# Concavity and mixing bounds of the von Neumann entropy

## Statement

Let $\rho_1,\dots,\rho_n$ be density operators, that is, positive semidefinite operators of unit trace, on a complex Hilbert space of finite dimension. They need not commute. Let $p_1,\dots,p_n$ be probabilities with $p_i>0$ and $\sum_i p_i=1$; a state of zero weight is struck from the list beforehand. A system prepared in the state $\rho_i$ with probability $p_i$ is described, when the label $i$ is disregarded, by the mixture

$$\rho=\sum_i p_i\rho_i .$$

The von Neumann entropy of a density operator $\tau$ with eigenvalues $s_k$, and the Shannon entropy of the weights, are

$$S(\tau)=-\operatorname{Tr}\tau\ln\tau=-\sum_k s_k\ln s_k,\qquad H(p)=-\sum_i p_i\ln p_i ,$$

with the convention $0\ln 0=0$. Entropies are dimensionless and are defined with the natural logarithm; division by $\ln 2$ gives their values in bits. The support of a positive semidefinite operator is the span of its eigenvectors with nonzero eigenvalue, which is the orthogonal complement of its kernel.

**Theorem.** Under these premises

$$\sum_i p_iS(\rho_i)\;\le\;S(\rho)\;\le\;\sum_i p_iS(\rho_i)+H(p).\tag{1}$$

1. The lower bound, which expresses the concavity of $S$, is an equality if and only if all the $\rho_i$ are equal.
2. The upper bound is an equality if and only if the supports of the $\rho_i$ are mutually orthogonal.

In terms of the entropy of mixing, also called the Holevo quantity,

$$\chi=S(\rho)-\sum_i p_iS(\rho_i),\tag{2}$$

the theorem reads $0\le\chi\le H(p)$. The proof writes each of the two gaps, $\chi$ and $H(p)-\chi$, as a sum of terms that are separately nonnegative. The conditions for equality then follow from the conditions under which each term vanishes.

## Preliminaries

### Positive operators and supports

For Hermitian operators, $A\ge B$ means that $\langle v|A|v\rangle\ge\langle v|B|v\rangle$ for every vector $|v\rangle$. The identity operator is written $I$.

If $A\ge0$, it has a positive semidefinite square root, and $\langle v|A|v\rangle$ is the squared norm of $A^{1/2}|v\rangle$. A vanishing expectation value therefore implies $A^{1/2}|v\rangle=0$ and hence $A|v\rangle=0$. Now let a sum of positive semidefinite operators $A_j$ annihilate $|v\rangle$. The nonnegative numbers $\langle v|A_j|v\rangle$ add up to zero, so each of them is zero, and each $A_j$ annihilates $|v\rangle$. The converse follows by addition. Thus

$$\Big(\sum_j A_j\Big)|v\rangle=0\iff A_j|v\rangle=0\ \text{ for every } j.\tag{3}$$

Take $A_j=p_j\rho_j$. Since all weights are positive, the kernel of $\rho$ lies in the kernel of each $\rho_j$. Passing to orthogonal complements shows that the support of each $\rho_j$ lies in the support of $\rho$. Restricting all the operators to the support of $\rho$ then discards zero eigenvalues and keeps all the others. It changes no entropy, and it affects neither the equality of two states nor the orthogonality of their supports.

Throughout the proof the Hilbert space is accordingly taken to be the support of $\rho$, of dimension $d$. On it

$$\rho=\sum_{m=1}^{d}\lambda_m|u_m\rangle\langle u_m|,\qquad\lambda_m>0,$$

with an orthonormal basis $|u_m\rangle$, and both $\rho^{-1}$ and $\ln\rho$ are well defined.

### Two bounds on the logarithm

For every $x>0$,

$$1-\frac1x\;\le\;\ln x\;\le\;x-1,\tag{4}$$

and each inequality is strict unless $x=1$. To see this, note that the differences $\ln x-1+1/x$ and $x-1-\ln x$ both vanish at $x=1$. Their derivatives are $(x-1)/x^2$ and $(x-1)/x$, which are negative for $x<1$ and positive for $x>1$. Each difference therefore has its unique minimum, zero, at $x=1$.

The first lemma carries (4) over to expectation values.

**Lemma 1.** For every unit vector $|e\rangle$ and every number $a>0$,

$$1-a\langle e|\rho^{-1}|e\rangle\;\le\;\langle e|\ln\rho|e\rangle-\ln a\;\le\;\frac{\langle e|\rho|e\rangle}{a}-1.\tag{5}$$

Each of the two inequalities is an equality if and only if $\rho|e\rangle=a|e\rangle$, and in that case all three members are zero.

*Proof.* Put $w_m=|\langle u_m|e\rangle|^2$. These numbers are nonnegative and sum to 1, and for any function $f$ the spectral decomposition gives

$$\langle e|f(\rho)|e\rangle=\sum_m w_m f(\lambda_m).$$

Set $x=\lambda_m/a$ in (4), multiply by $w_m$ and sum over $m$:

$$\sum_m w_m\Big(1-\frac{a}{\lambda_m}\Big)\le\sum_m w_m(\ln\lambda_m-\ln a)\le\sum_m w_m\Big(\frac{\lambda_m}{a}-1\Big).$$

This is (5). Because (4) is strict away from $x=1$, either inequality becomes an equality precisely when $\lambda_m=a$ for every $m$ with $w_m>0$. That condition says that $|e\rangle$ is a combination of eigenvectors of $\rho$ with eigenvalue $a$, so that $\rho|e\rangle=a|e\rangle$. Every term of the three sums then vanishes. ∎

The right half of (5) will give the lower bound of the theorem, and the left half will give the upper bound.

## Proof of the lower bound

### Klein's inequality

Let $\tau$ be a density operator on the support of $\rho$. Write $\tau=\sum_k s_k|e_k\rangle\langle e_k|$, where the $|e_k\rangle$ are orthonormal and the sum runs over the nonzero eigenvalues. The relative entropy of $\tau$ with respect to $\rho$ is defined as

$$D(\tau\Vert\rho)=-S(\tau)-\operatorname{Tr}\tau\ln\rho=\sum_k s_k\big(\ln s_k-\langle e_k|\ln\rho|e_k\rangle\big).\tag{6}$$

**Lemma 2 (Klein's inequality).** $D(\tau\Vert\rho)\ge0$, with equality if and only if $\tau=\rho$.

*Proof.* The right half of (5), with $|e\rangle=|e_k\rangle$ and $a=s_k$, gives after a change of sign

$$\ln s_k-\langle e_k|\ln\rho|e_k\rangle\;\ge\;1-\frac{\langle e_k|\rho|e_k\rangle}{s_k}.$$

Multiply by $s_k$, sum over $k$ and use $\sum_k s_k=1$:

$$D(\tau\Vert\rho)\;\ge\;1-\sum_k\langle e_k|\rho|e_k\rangle.\tag{7}$$

If the $|e_k\rangle$ do not span the space, complete them to an orthonormal basis with further vectors $|f_l\rangle$. Evaluating $\operatorname{Tr}\rho=1$ in this basis gives

$$1-\sum_k\langle e_k|\rho|e_k\rangle=\sum_l\langle f_l|\rho|f_l\rangle\;\ge\;0,\tag{8}$$

and the inequality is proved.

Suppose that $D(\tau\Vert\rho)=0$. Then (7) and (8) are both equalities. All eigenvalues of $\rho$ are positive, so each term $\langle f_l|\rho|f_l\rangle$ would be positive. Equality in (8) thus means that there are no further vectors, and the $|e_k\rangle$ already form a basis. Equality in (7) requires equality for each $k$, which by Lemma 1 means $\rho|e_k\rangle=s_k|e_k\rangle$. The operators $\rho$ and $\tau$ then agree on a basis and are equal. Conversely, $\tau=\rho$ makes (6) zero by the definition of $S$. ∎

### The entropy of mixing as a mean relative entropy

The trace is linear, so inserting the mixture for the factor $\rho$ in front of the logarithm gives

$$S(\rho)=-\operatorname{Tr}\rho\ln\rho=-\sum_i p_i\operatorname{Tr}\rho_i\ln\rho .$$

Subtract $\sum_i p_iS(\rho_i)$ and compare each term with (6):

$$\chi=\sum_i p_i\big[-S(\rho_i)-\operatorname{Tr}\rho_i\ln\rho\big]=\sum_i p_i\,D(\rho_i\Vert\rho).\tag{9}$$

Each $\rho_i$ is a density operator on the support of $\rho$, so Lemma 2 applies to every term, and $\chi\ge0$. This is the lower bound in (1).

Since every $p_i$ is positive, $\chi=0$ requires $D(\rho_i\Vert\rho)=0$ for each $i$. By Lemma 2 each $\rho_i$ then equals $\rho$, so all the components are equal. Conversely, if all the components are equal, their mixture is that same state and (2) gives $\chi=0$. This proves the first condition for equality.

## Proof of the upper bound

### Resolution into pure states

Decompose each component into its own eigenvectors, keeping the nonzero eigenvalues:

$$\rho_i=\sum_k s_{ik}|e_{ik}\rangle\langle e_{ik}|,\qquad s_{ik}>0,\qquad\sum_k s_{ik}=1.$$

For fixed $i$ the vectors $|e_{ik}\rangle$ are an orthonormal basis of the support of $\rho_i$. No relation is assumed between vectors with different $i$. The mixture becomes

$$\rho=\sum_{i,k}a_{ik}|e_{ik}\rangle\langle e_{ik}|,\qquad a_{ik}=p_is_{ik}>0.\tag{10}$$

The weights $a_{ik}$ sum to 1. Their Shannon entropy follows from $\ln a_{ik}=\ln p_i+\ln s_{ik}$:

$$-\sum_{i,k}a_{ik}\ln a_{ik}=-\sum_i p_i\ln p_i\sum_k s_{ik}-\sum_i p_i\sum_k s_{ik}\ln s_{ik}=H(p)+\sum_i p_iS(\rho_i).\tag{11}$$

This is the right side of (1). The entropy of the mixture can be written with the same weights, by inserting (10) for the factor in front of the logarithm:

$$S(\rho)=-\sum_{i,k}a_{ik}\langle e_{ik}|\ln\rho|e_{ik}\rangle.\tag{12}$$

Subtracting (12) from (11) gives the second gap,

$$H(p)-\chi=\sum_{i,k}a_{ik}\Delta_{ik},\qquad\Delta_{ik}=\langle e_{ik}|\ln\rho|e_{ik}\rangle-\ln a_{ik}.\tag{13}$$

It remains to show that no $\Delta_{ik}$ is negative. This follows from a limit on the weight with which a pure state can occur in $\rho$.

### The weight of a pure component

**Lemma 3.** If $|e\rangle$ is a unit vector, $a>0$ and $\rho\ge a|e\rangle\langle e|$, then

$$a\langle e|\rho^{-1}|e\rangle\le1.\tag{14}$$

*Proof.* Put $g=\langle e|\rho^{-1}|e\rangle$, which is positive because all eigenvalues of $\rho^{-1}$ are positive. Evaluate the assumed operator inequality in the vector $|v\rangle=\rho^{-1}|e\rangle$. The two sides are

$$\langle v|\rho|v\rangle=\langle e|\rho^{-1}\rho\,\rho^{-1}|e\rangle=g,\qquad a\,|\langle e|v\rangle|^2=ag^2 .$$

Hence $g\ge ag^2$, and division by $g$ gives (14). ∎

Removing one term from the sum (10) leaves a sum of positive semidefinite operators. Therefore $\rho\ge a_{ik}|e_{ik}\rangle\langle e_{ik}|$ for every pair $i,k$. The left half of (5), followed by Lemma 3, now gives

$$\Delta_{ik}\;\ge\;1-a_{ik}\langle e_{ik}|\rho^{-1}|e_{ik}\rangle\;\ge\;0.\tag{15}$$

By (13), $\chi\le H(p)$. This is the upper bound in (1).

### The condition for equality

Suppose that $\chi=H(p)$. All $a_{ik}$ are positive, so every $\Delta_{ik}$ in (13) vanishes. Both inequalities in (15) are then equalities, and by Lemma 1 the first of them implies

$$\rho|e_{ik}\rangle=a_{ik}|e_{ik}\rangle\quad\text{for all } i,k.\tag{16}$$

The component $i$ alone already supplies the whole right side, since $p_i\rho_i|e_{ik}\rangle=a_{ik}|e_{ik}\rangle$. Subtracting this relation from (16) leaves

$$\Big(\sum_{j\ne i}p_j\rho_j\Big)|e_{ik}\rangle=0 .$$

By (3), $\rho_j|e_{ik}\rangle=0$ for each $j\ne i$. The vectors $|e_{ik}\rangle$ span the support of $\rho_i$, which therefore lies in the kernel of $\rho_j$ and is orthogonal to the support of $\rho_j$.

Conversely, let the supports be mutually orthogonal. Then $\rho_j|e_{ik}\rangle=0$ for $j\ne i$, so (16) holds. By Lemma 1 every $\Delta_{ik}$ is zero, and (13) gives $\chi=H(p)$. This proves the second condition for equality and completes the proof of the theorem. ∎

## Consequences

### Decompositions into pure states

A pure state has a single nonzero eigenvalue, equal to 1, and so has zero entropy. For a mixture $\rho=\sum_i p_i|\psi_i\rangle\langle\psi_i|$ of unit vectors the upper bound reduces to

$$S(\rho)\le H(p),$$

with equality if and only if the vectors are mutually orthogonal. The spectral decomposition is such an orthogonal mixture. Hence $S(\rho)$ is the minimum of the Shannon entropy of the weights over all finite decompositions of $\rho$ into pure states.

### The two gaps in a composite system

Let the label $i$ be stored in a register with orthonormal states $|i\rangle$. Register and system together are in the state

$$\omega=\sum_i p_i\,|i\rangle\langle i|\otimes\rho_i .$$

The components $|i\rangle\langle i|\otimes\rho_i$ have mutually orthogonal supports, whatever the $\rho_i$ are, and each has the same nonzero eigenvalues as $\rho_i$. The equality case of the upper bound gives

$$S(\omega)=H(p)+\sum_i p_iS(\rho_i).$$

The partial trace over the register is $\rho$. The partial trace over the system is $\omega_R=\sum_i p_i|i\rangle\langle i|$, whose entropy is $H(p)$. It follows that

$$S(\omega_R)+S(\rho)-S(\omega)=\chi,\qquad S(\omega)-S(\rho)=H(p)-\chi .$$

The first combination is by definition the mutual information of register and system, and the second is the conditional entropy of the register given the system. The theorem states that both are nonnegative for a state of the form $\omega$. Their sum is the entropy $H(p)$ of the register.

### A projective measurement whose outcome is disregarded

Let $\Pi_0,\dots,\Pi_{N-1}$ be mutually orthogonal projectors that sum to $I$. Assume the Lüders rule, by which a measurement with disregarded outcome takes a state $\tau$ to $\tau'=\sum_\mu\Pi_\mu\tau\Pi_\mu$. Define the unitary operator $U=\sum_\mu e^{2\pi\mathrm i\mu/N}\Pi_\mu$. Then

$$\frac1N\sum_{j=0}^{N-1}U^j\tau U^{-j}=\sum_{\mu,\nu}\Big[\frac1N\sum_{j=0}^{N-1}e^{2\pi\mathrm i j(\mu-\nu)/N}\Big]\Pi_\mu\tau\Pi_\nu=\tau',$$

because the geometric sum in brackets is 1 for $\mu=\nu$ and 0 otherwise. Thus $\tau'$ is a mixture of $N$ states with equal weights, for which $H(p)=\ln N$. Each of these states has the eigenvalues of $\tau$, and (1) gives

$$S(\tau)\le S(\tau')\le S(\tau)+\ln N .$$

If the entropy is unchanged, all $N$ states equal the one with $j=0$, so that $\tau'=\tau$. A measurement of this kind that changes the state therefore raises its entropy, by at most $\ln N$.

## Mixture of two photon polarisations

### States and entropies

Consider one photon in a fixed spatial and temporal mode, with horizontal and vertical polarisation as the orthonormal basis. Linear polarisation at an angle $\varphi$ to the horizontal is the vector $|\varphi\rangle$ with components $(\cos\varphi,\sin\varphi)$. Let $\boldsymbol\sigma=(\sigma_x,\sigma_y,\sigma_z)$ be the Pauli matrices in this basis, with $\sigma_z=\operatorname{diag}(1,-1)$. The double-angle formulas give

$$|\varphi\rangle\langle\varphi|=\tfrac12\big(I+\mathbf n\cdot\boldsymbol\sigma\big),\qquad\mathbf n=(\sin2\varphi,\,0,\,\cos2\varphi).$$

Take two preparations with the angles $\varphi_1=0$ and $\varphi_2=\theta$, where $0\le\theta\le\pi/2$, and with a common degree of polarisation $\eta$, where $0\le\eta\le1$:

$$\rho_i=\eta\,|\varphi_i\rangle\langle\varphi_i|+(1-\eta)\frac I2=\tfrac12\big(I+\eta\,\mathbf n_i\cdot\boldsymbol\sigma\big).$$

They are pure for $\eta=1$, and their unit vectors obey $\mathbf n_1\cdot\mathbf n_2=\cos2\theta$. With the weights $p_1=p$ and $p_2=q=1-p$, where $0<p<1$, the mixture is

$$\rho=\tfrac12(I+\mathbf b\cdot\boldsymbol\sigma),\qquad\mathbf b=\eta\,(p\,\mathbf n_1+q\,\mathbf n_2).$$

The squared length of its Bloch vector $\mathbf b$ is $\eta^2(p^2+q^2+2pq\cos2\theta)$. Using $p+q=1$ and $1-\cos2\theta=2\sin^2\theta$, the length is

$$r=\eta\sqrt{1-4pq\sin^2\theta}.\tag{17}$$

The Pauli matrices are traceless, square to $I$ and anticommute with one another. Hence $\mathbf b\cdot\boldsymbol\sigma$ is traceless with square $r^2I$, and its eigenvalues are $\pm r$. The eigenvalues of $\rho$ are $(1\pm r)/2$, and those of each $\rho_i$ are $(1\pm\eta)/2$. With the function

$$G(r)=-\frac{1+r}{2}\ln\frac{1+r}{2}-\frac{1-r}{2}\ln\frac{1-r}{2}$$

the quantities in the theorem are

$$S(\rho)=G(r),\qquad S(\rho_i)=G(\eta),\qquad\chi=G(r)-G(\eta),\qquad H(p)=G(|p-q|).\tag{18}$$

### Dependence on the angle

Differentiation gives $G'(r)=-\operatorname{artanh}r$, so $G$ decreases strictly on the interval from 0 to 1. From (17), $r\,dr/d\theta=-2\eta^2pq\sin2\theta$. For $\eta>0$ and $0<\theta<\pi/2$ one has $0<r<1$, and the chain rule gives

$$\frac{d\chi}{d\theta}=2\eta^2pq\,\sin2\theta\;\frac{\operatorname{artanh}r}{r}>0.\tag{19}$$

The entropy of mixing thus grows with the angle between the polarisations. It vanishes when $r=\eta$, which by (17) means $\theta=0$ or $\eta=0$; these are the cases with $\rho_1=\rho_2$.

For $\eta=1$ the supports are the lines spanned by the two polarisation vectors, whose overlap is $\cos\theta$. They are orthogonal at $\theta=\pi/2$. There (17) gives $r=|p-q|$, and (18) gives $\chi=H(p)$. For $\eta<1$ each component has two positive eigenvalues, so each support is the whole polarisation space and the upper bound is strict at every angle.

### The terms of the two gaps

Let $0<\eta<1$ and $r>0$. The eigenvalues of $\ln\rho$ are $\ln[(1\pm r)/2]=c\pm\kappa r$, so that

$$\ln\rho=c\,I+\kappa\,\mathbf b\cdot\boldsymbol\sigma,\qquad c=\frac12\ln\frac{1-r^2}{4},\qquad\kappa=\frac{\operatorname{artanh}r}{r}.$$

The eigenvectors $|e_{i\pm}\rangle$ of $\rho_i$ have the projectors $\tfrac12(I\pm\mathbf n_i\cdot\boldsymbol\sigma)$, and their weights in (10) are $a_{i\pm}=p_i(1\pm\eta)/2$. The trace of $(\mathbf n_i\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)$ is $2t_i$, where $t_i=\mathbf n_i\cdot\mathbf b$, that is,

$$t_1=\eta\,(p+q\cos2\theta),\qquad t_2=\eta\,(q+p\cos2\theta).$$

Therefore $\langle e_{i\pm}|\ln\rho|e_{i\pm}\rangle=c\pm\kappa t_i$ and $\operatorname{Tr}\rho_i\ln\rho=c+\kappa\eta t_i$. The terms of (9) and (13) become

$$D(\rho_i\Vert\rho)=-G(\eta)-c-\kappa\eta t_i,\qquad\Delta_{i\pm}=c\pm\kappa t_i-\ln a_{i\pm}.\tag{20}$$

## Numerical illustration

Take the weights $p$ = 0.7 and $q$ = 0.3, the relative angle $\theta=\pi/3$, and a model source with an assumed degree of polarisation $\eta$ = 0.8. All entropies below are in bits.

Equation (17) gives $r$ = 0.4866, so the mixture has the eigenvalues 0.7433 and 0.2567. By (18), each component has the entropy 0.4690 and the weights have the entropy $H(p)$ = 0.8813. The three members of (1) are

0.4690 < 0.8217 < 1.3503.

The lower gap is $\chi$ = 0.3527. From (20), the relative entropies are $D(\rho_1\Vert\rho)$ = 0.1711 and $D(\rho_2\Vert\rho)$ = 0.7764. Their mean with the weights $p$ and $q$ is 0.3527, which reproduces $\chi$ as (9) requires.

The upper gap is $H(p)-\chi$ = 0.5286. Its four terms, from (20), are all positive:

| Eigenvector | Weight $a_{i\pm}$ | $\Delta_{i\pm}$ (bits) | Product (bits) |
|---|---|---|---|
| $e_{1+}$ | 0.63 | 0.1651 | 0.1040 |
| $e_{1-}$ | 0.07 | 1.9481 | 0.1364 |
| $e_{2+}$ | 0.27 | 0.6310 | 0.1704 |
| $e_{2-}$ | 0.03 | 3.9270 | 0.1178 |

The products sum to 0.5286, which reproduces the upper gap as (13) requires.

Turning the second polarisation at fixed weights gives the following entropies of mixing, for the model source and for pure components:

| $\theta$ | $\chi$ for $\eta$ = 0.8 (bits) | $\chi$ for $\eta=1$ (bits) |
|---|---|---|
| $0$ | 0 | 0 |
| $\pi/6$ | 0.1268 | 0.3097 |
| $\pi/4$ | 0.2436 | 0.5271 |
| $\pi/3$ | 0.3527 | 0.7136 |
| $\pi/2$ | 0.4558 | 0.8813 |

Both columns start at the lower bound, where the two states coincide, and increase in accordance with (19). At crossed polarisations the pure components have orthogonal supports and reach the upper bound $H(p)$ = 0.8813 bits. The partially polarised components share their support, and their entropy of mixing stops at the fraction 0.517 of that bound.

The angle $\theta$ runs from 0 to $\pi/2$ in the figure, which shows $\chi$ from (17) and (18) at the fixed weights $p$ = 0.7 and $q$ = 0.3 for pure components, for the model source and for two other degrees of polarisation. Every curve rises from the lower bound, zero, to its maximum at crossed polarisations, and the curves lie lower the smaller $\eta$ is. Only the curve for $\eta=1$ reaches the upper bound $H(p)$, and only at $\theta=\pi/2$, where the supports are orthogonal.

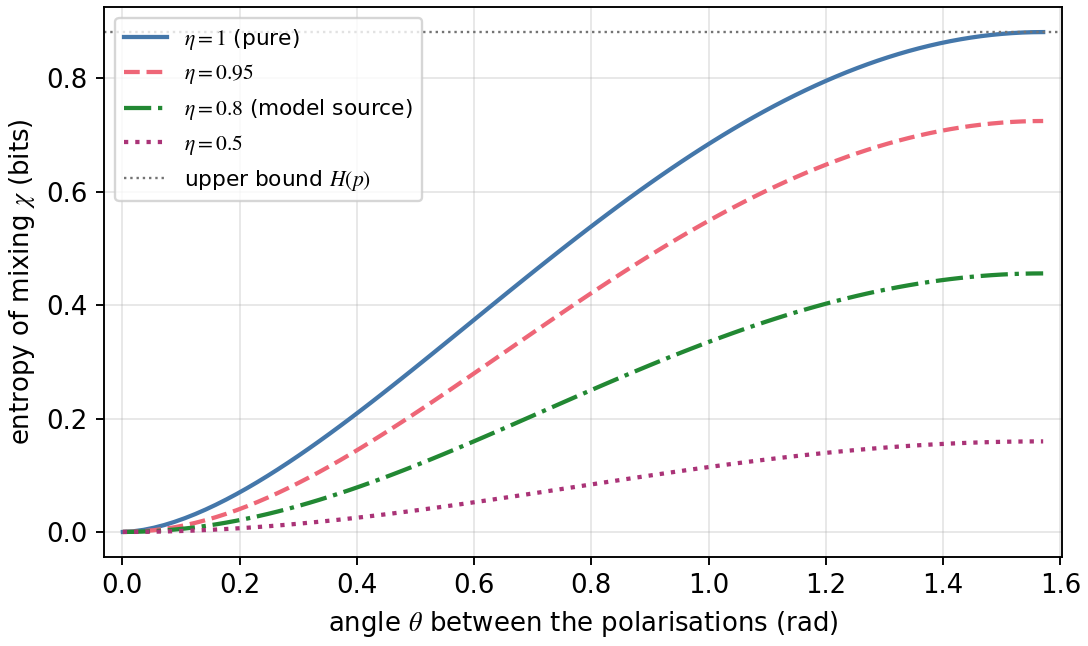

